\section{Offset and tilt tolerance in butt coupling}

\subsection{Result and conventions}

A flip-chip laser faces the end of a silicon guide across a thin gap filled with a medium of refractive index $n$. The laser mode and the guide mode are modelled as identical circular Gaussians of field radius $w$, the distance from the axis at which the field amplitude has fallen to $1/e$ of its axial value. The vacuum wavelength is $\lambda$, and the wavenumber in the gap is $\beta=2\pi n/\lambda$. Let $d$ be the lateral offset between the two mode centres and $\theta$ the small angle, in radians, between the two mode axes in the gap. The coupled fraction of the power is
\begin{equation}
\eta(d,\theta)=\exp\left[-\frac{d^2}{w^2}-\left(\frac{\pi n w\theta}{\lambda}\right)^2\right].
\label{eq:eta}
\end{equation}

The 1 dB half-tolerance $d_1$ is the offset that lowers $\eta$ by 1 dB from its aligned value while $\theta=0$. The half-tolerance $\theta_1$ is the tilt that does the same while $d=0$. Their product is
\begin{equation}
d_1\theta_1=\kappa\,\frac{\lambda}{\pi n},\qquad \kappa=\frac{\ln 10}{10}=0.230,
\label{eq:product}
\end{equation}
which does not contain $w$. A larger mode relaxes the offset tolerance and tightens the tilt tolerance by the same factor.

Both derivations start from the same description of the fields. The end face of the guide is the plane $z=0$, and the guide axis is the $z$ axis. Forward waves vary as $e^{i\beta z}$, with the time factor $e^{-i\omega\tau}$ left out. The guide mode in this plane is $g(x)g(y)$, where
\begin{equation}
g(x)=\left(\frac{2}{\pi w^2}\right)^{1/4}e^{-x^2/w^2},\qquad \int_{-\infty}^{\infty}g^2\,dx=1.
\label{eq:g}
\end{equation}
The gap length is set to zero, so that both waists lie in this plane when the parts are aligned. Transmission through the end faces is taken to be independent of $d$ and $\theta$ and is divided out. The efficiency then measures the mismatch of the fields.

The laser facet is perpendicular to the laser axis, so a chip turned by $\theta$ sends its beam into the gap at the angle $\theta$. Let the chip turn about its facet centre in the $xz$ plane. The coordinates attached to the beam are, at $z=0$,
\begin{equation}
x'=x\cos\theta,\qquad z'=x\sin\theta .
\label{eq:rot}
\end{equation}
The beam carries the phase $\beta z'$. Its remaining dependence on $z'$ enters through $z'/z_R$, where $z_R=\beta w^2/2$ is the Rayleigh length. Now let $\theta$ become small at fixed $\beta w\theta$. The phase tends to $\beta\theta x$ and stays finite. The change of $x'$ is of order $\theta^2$, and so is
\begin{equation}
\frac{z'}{z_R}\simeq\frac{2x\theta}{\beta w^2}=\frac{2\theta^2}{\beta w\theta}\,\frac{x}{w}.
\label{eq:small}
\end{equation}
To first order in $\theta$ the tilt therefore multiplies the laser field by $e^{i\beta\theta x}$ and leaves its amplitude unchanged.

With an offset $d$ along $x$, the laser field in the plane is $v(x)g(y)$, where, up to a constant phase,
\begin{equation}
v(x)=e^{i\beta\theta x}g(x-d).
\label{eq:v}
\end{equation}
The integral over $y$ equals one, and the efficiency is the squared modulus of a one-dimensional overlap:
\begin{equation}
\eta=|A|^2,\qquad A=\int_{-\infty}^{\infty}g(x)\,v(x)\,dx .
\label{eq:A}
\end{equation}

\subsection{First derivation: the overlap integral}

Insert \eqref{eq:g} and \eqref{eq:v} into \eqref{eq:A}:
\begin{equation}
A=\sqrt{\frac{2}{\pi w^2}}\int_{-\infty}^{\infty}\exp\left[-\frac{x^2+(x-d)^2}{w^2}+i\beta\theta x\right]dx .
\end{equation}
The sum of squares is symmetric about the midpoint between the two centres:
\begin{equation}
x^2+(x-d)^2=2\left(x-\frac d2\right)^2+\frac{d^2}{2}.
\end{equation}
With $s=x-d/2$ the offset separates from the integral,
\begin{equation}
A=e^{-d^2/(2w^2)}\,e^{i\beta\theta d/2}\sqrt{\frac{2}{\pi w^2}}\int_{-\infty}^{\infty}e^{-2s^2/w^2+i\beta\theta s}\,ds .
\label{eq:sep}
\end{equation}

The remaining exponent is completed to a square:
\begin{equation}
-\frac{2s^2}{w^2}+i\beta\theta s=-\frac{2}{w^2}\left(s-\frac{i\beta\theta w^2}{4}\right)^2-\frac{\beta^2\theta^2w^2}{8}.
\end{equation}
The integrand is analytic in the whole complex plane and falls to zero at both ends of the strip between the real axis and the line shifted by $i\beta\theta w^2/4$. By Cauchy's theorem the integral of the squared form equals the unshifted Gaussian integral $w\sqrt{\pi/2}$. This factor cancels the normalisation, so that
\begin{equation}
A=e^{i\beta\theta d/2}\exp\left[-\frac{d^2}{2w^2}-\frac{\beta^2\theta^2w^2}{8}\right].
\label{eq:Aresult}
\end{equation}

The phase factor has unit modulus. Squaring the modulus doubles both real exponents:
\begin{equation}
\eta=\exp\left[-\frac{d^2}{w^2}-\frac{\beta^2w^2\theta^2}{4}\right].
\end{equation}
Since $\beta w\theta/2=\pi nw\theta/\lambda$, this is \eqref{eq:eta}. It is convenient to name the angle
\begin{equation}
\theta_w=\frac{\lambda}{\pi n w},
\end{equation}
so that $\eta=\exp(-d^2/w^2-\theta^2/\theta_w^2)$.

The loss in decibels is $-10\log_{10}\eta$. A loss of 1 dB means $\eta=10^{-1/10}=e^{-\kappa}$ with $\kappa=\ln(10)/10$. Setting first $\theta=0$ and then $d=0$ gives
\begin{equation}
d_1=w\sqrt\kappa,\qquad \theta_1=\theta_w\sqrt\kappa=\frac{\lambda\sqrt\kappa}{\pi n w}.
\label{eq:tolerances}
\end{equation}
The radius cancels in the product, and \eqref{eq:product} follows.

\subsection{Second derivation: ladder operators}

The second route evaluates no overlap integral. It treats offset and tilt as operators acting on $g$ and uses their commutator. Write $\partial=d/dx$ and define
\begin{equation}
a=\frac{x}{w}+\frac{w}{2}\,\partial,\qquad a^\dagger=\frac{x}{w}-\frac{w}{2}\,\partial .
\label{eq:ladder}
\end{equation}
For functions that vanish at infinity, integration by parts shows that $a^\dagger$ is the adjoint of $a$ under the inner product $\langle f,h\rangle=\int f^*h\,dx$. From $[\partial,x]=1$ one finds
\begin{equation}
[a,a^\dagger]=-\frac12[x,\partial]+\frac12[\partial,x]=1 .
\end{equation}
The Gaussian satisfies $\partial g=-2xg/w^2$, and therefore
\begin{equation}
a\,g=\frac{x}{w}\,g-\frac{x}{w}\,g=0 .
\label{eq:vac}
\end{equation}

The functions $g_m=(a^\dagger)^m g/\sqrt{m!}$, with $m=0,1,2,\dots$, are orthonormal. To see this, commute $a$ through the powers of $a^\dagger$ and use \eqref{eq:vac}:
\begin{equation}
a\,(a^\dagger)^m g=m\,(a^\dagger)^{m-1}g .
\end{equation}
Repeated use of this relation in $\langle (a^\dagger)^l g,(a^\dagger)^m g\rangle$ gives $m!$ for $l=m$ and zero otherwise.

Next, express the misalignment through $a$ and $a^\dagger$. Inverting \eqref{eq:ladder} gives
\begin{equation}
x=\frac w2\,(a+a^\dagger),\qquad \partial=\frac1w\,(a-a^\dagger).
\end{equation}
A shift by $d$ is generated by the derivative, $g(x-d)=e^{-d\partial}g(x)$, which is Taylor's series. The laser field \eqref{eq:v} is thus $v=e^{i\beta\theta x}e^{-d\partial}g$.

The two exponentials are combined with the Baker--Campbell--Hausdorff formula. If $C=[P,Q]$ commutes with both $P$ and $Q$, then
\begin{equation}
e^Pe^Q=e^{P+Q}e^{C/2}.
\label{eq:bch}
\end{equation}
Take $P=i\beta\theta x$ and $Q=-d\partial$. Their commutator is the number $C=i\beta\theta d$, so the condition holds, and
\begin{equation}
v=e^{i\beta\theta d/2}\,e^{\alpha a^\dagger-\alpha^*a}\,g,\qquad \alpha=\frac dw+i\,\frac{\beta w\theta}{2}.
\label{eq:alpha}
\end{equation}
Offset and tilt have become the real and imaginary parts of one complex number.

Apply \eqref{eq:bch} again, now with $P=\alpha a^\dagger$ and $Q=-\alpha^*a$. Here $C=-|\alpha|^2[a^\dagger,a]=|\alpha|^2$, and hence
\begin{equation}
e^{\alpha a^\dagger-\alpha^*a}=e^{-|\alpha|^2/2}\,e^{\alpha a^\dagger}\,e^{-\alpha^*a}.
\end{equation}
The last factor leaves $g$ unchanged because $ag=0$. Expanding the other exponential gives the laser field in terms of the functions $g_m$:
\begin{equation}
v=e^{i\beta\theta d/2}\,e^{-|\alpha|^2/2}\sum_{m=0}^{\infty}\frac{\alpha^m}{\sqrt{m!}}\,g_m .
\label{eq:expansion}
\end{equation}

The guide mode is $g=g_0$. Orthonormality selects the term $m=0$, which gives $A=e^{i\beta\theta d/2}e^{-|\alpha|^2/2}$ and
\begin{equation}
\eta=e^{-|\alpha|^2}.
\end{equation}
Inserting $\alpha$ from \eqref{eq:alpha} reproduces \eqref{eq:eta}.

The product of tolerances follows without solving for each one. A loss of 1 dB means $|\alpha|=\sqrt\kappa$. For pure offset this is reached at $d_1/w=\sqrt\kappa$, and for pure tilt at $\beta w\theta_1/2=\sqrt\kappa$. Multiplying the two conditions gives
\begin{equation}
\frac{\beta d_1\theta_1}{2}=\kappa ,
\end{equation}
which is \eqref{eq:product}. The radius cancels because it divides the offset and multiplies the tilt in $\alpha$.

The expansion also shows how the power in the laser field is divided among the functions $g_m$. The fraction carried by $g_m$ is $e^{-|\alpha|^2}|\alpha|^{2m}/m!$, and these fractions add up to one. At 1 dB the guide mode loses 20.6\% of the power in the laser field. The component $g_1$, which is proportional to $x\,e^{-x^2/w^2}$, carries 18.3\% of the total.

\subsection{What each route assumes}

The routes share the premises that lead to \eqref{eq:v} and \eqref{eq:A}:
\begin{itemize}
\item the fields are scalar, and each mode is a circular Gaussian;
\item the two radii are equal;
\item both wavefronts are flat in the common plane when aligned;
\item the tilt is kept to first order at fixed $\beta w\theta$;
\item the turning point of the laser is its facet centre;
\item end-face transmission does not vary with $d$ or $\theta$.
\end{itemize}

The first route additionally uses a convergent integral and an analytic integrand, which permits the shift of the integration line. Equality of the radii enters it as an algebraic simplification. If the laser has radius $w_1$ and the guide $w_2$, the same completion of squares gives, relative to the aligned efficiency,
\begin{equation}
\frac{\eta(d,\theta)}{\eta(0,0)}=\exp\left[-\frac{2d^2}{w_1^2+w_2^2}-\frac{\beta^2\theta^2w_1^2w_2^2}{2(w_1^2+w_2^2)}\right].
\label{eq:unequal}
\end{equation}
The product of the half-tolerances becomes
\begin{equation}
d_1\theta_1=\frac{\kappa\lambda}{2\pi n}\left(\frac{w_1}{w_2}+\frac{w_2}{w_1}\right).
\label{eq:ratio}
\end{equation}
It depends on the ratio of the radii and has its minimum, equal to \eqref{eq:product}, at $w_1=w_2$. Scaling both radii by one factor leaves it unchanged.

The second route uses the adjoint relation, the commutator $[a,a^\dagger]=1$ and the condition attached to \eqref{eq:bch}. Its exponential series are applied to $g$, where they converge: the norm of $(a^\dagger)^mg$ is $\sqrt{m!}$, so the terms of the series for $e^{\alpha a^\dagger}g$ have norms $|\alpha|^m/\sqrt{m!}$, whose sum is finite. Equality of the radii enters at a definite step. The operator $a$ built with the guide radius must annihilate the aligned laser field. For another laser radius the two terms in \eqref{eq:vac} do not cancel, and the factor $e^{-\alpha^*a}$ cannot be dropped.

\subsection{The flip-chip laser}

Let the laser and the guide end both have the mode radius $w=1500$ nm. The wavelength is assumed to be 1550 nm, and the gap is assumed to be filled with a medium of index 1.5. Equation \eqref{eq:tolerances} gives the half-tolerances
\begin{equation}
d_1=720\ \text{nm},\qquad \theta_1=105\ \text{mrad}.
\end{equation}
The tilt corresponds to 6.03 degrees. The table compares this mode with two assumed larger ones at the same wavelength and index. The angle is a pure number, so the product is a length.

\begin{center}
\begin{tabular}{cccc}
\hline
$w$ (nm) & $d_1$ (nm) & $\theta_1$ (mrad) & $d_1\theta_1$ (nm)\\
\hline
1500 & 720 & 105 & 75.7\\
3000 & 1440 & 52.6 & 75.7\\
6000 & 2880 & 26.3 & 75.7\\
\hline
\end{tabular}
\end{center}

\paragraph{Both errors at once.} Dividing the exponent of \eqref{eq:eta} by $-\kappa$ gives the loss in decibels,
\begin{equation}
-10\log_{10}\eta=\frac{d^2}{d_1^2}+\frac{\theta^2}{\theta_1^2}.
\label{eq:budget}
\end{equation}
A laser placed at $d=d_1$ and $\theta=\theta_1$ together therefore loses 2 dB. The placements that lose at most 1 dB fill an ellipse in the plane of $d$ and $\theta$. Its area is $\pi d_1\theta_1=\kappa\lambda/n$, so a change of $w$ stretches the ellipse along one axis and compresses it along the other at constant area.

For given positive errors $d$ and $\theta$ the radius can be chosen to minimise the loss. The inequality $(d/w-\beta w\theta/2)^2\ge0$ gives
\begin{equation}
\frac{d^2}{w^2}+\frac{\beta^2w^2\theta^2}{4}\ge\beta d\theta ,
\end{equation}
with equality at
\begin{equation}
w_{\rm b}=\sqrt{\frac{2d}{\beta\theta}}.
\end{equation}
Some radius keeps the loss within 1 dB if and only if $\beta d\theta\le\kappa$. In terms of \eqref{eq:product}, the product of the two simultaneous errors may reach half of $d_1\theta_1$.

Take an assumed offset of 500 nm and an assumed tilt of 0.02 rad. At the radius 1500 nm the model gives a loss of 0.519 dB. The best radius is 2870 nm, and the loss there is 0.264 dB.

The plot below shows the loss against the common mode radius $w$ for these two errors, with the offset held at 500 nm, the tilt at 0.02 rad, and the wavelength and index unchanged. The offset contribution falls as the mode grows while the tilt contribution rises. They are equal at $w_{\rm b}$, where their sum has its minimum.

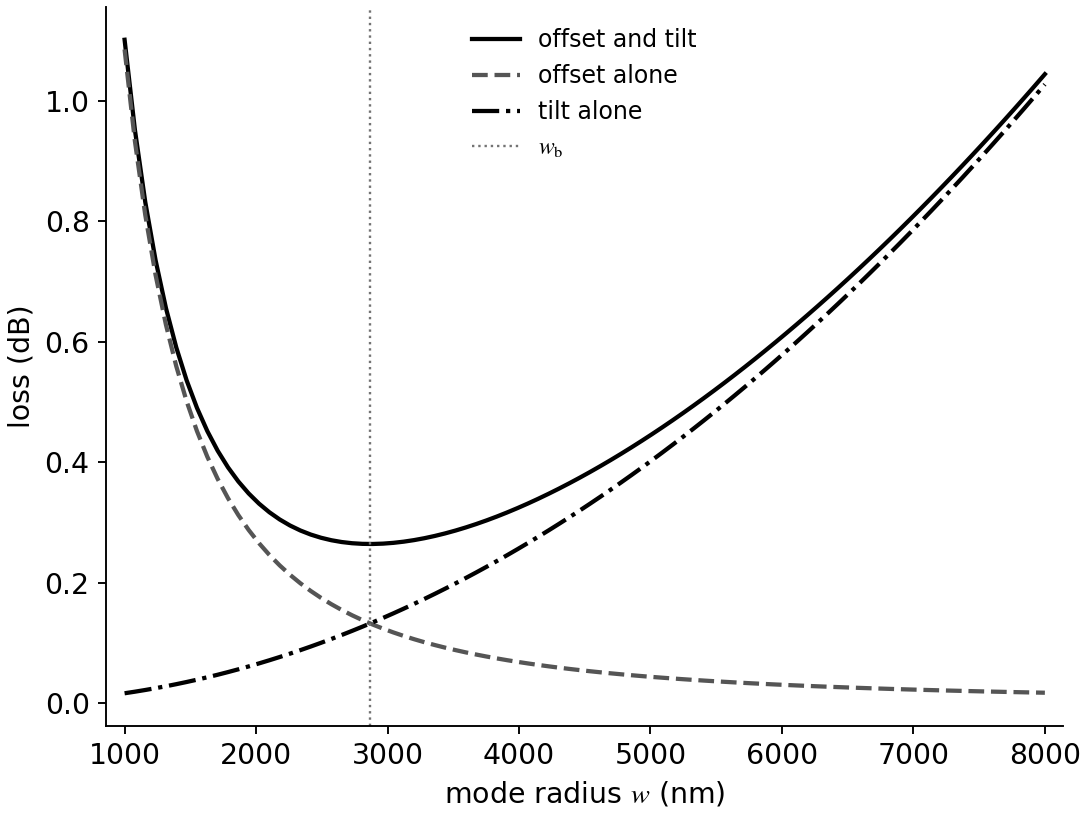

\paragraph{A distant turning point.} Suppose that the chip turns about a point at a distance $b$ behind its facet. The facet centre then moves sideways by $b\theta$ to first order, so that tilt brings its own offset. Setting $d=b\theta$ in \eqref{eq:eta} gives the half-tolerance for rotation,
\begin{equation}
\theta_{1b}=\sqrt\kappa\left(\frac{b^2}{w^2}+\frac{1}{\theta_w^2}\right)^{-1/2}.
\end{equation}
For an assumed distance $b=0.2$ mm and $w=1500$ nm this is 3.60 mrad, compared with 105 mrad for rotation about the facet centre. The facet also recedes by $b(1-\cos\theta)$, which at this angle is 1.29 nm. The Rayleigh length is 6840 nm, and the model sets the recession to zero.

The product $d_1\theta_{1b}$ depends on $w$, because the induced offset is divided by $w$ while the wavefront tilt is multiplied by it. The constant product \eqref{eq:product} thus belongs to offset and tilt as independent motions, with the tilt taken about the facet centre.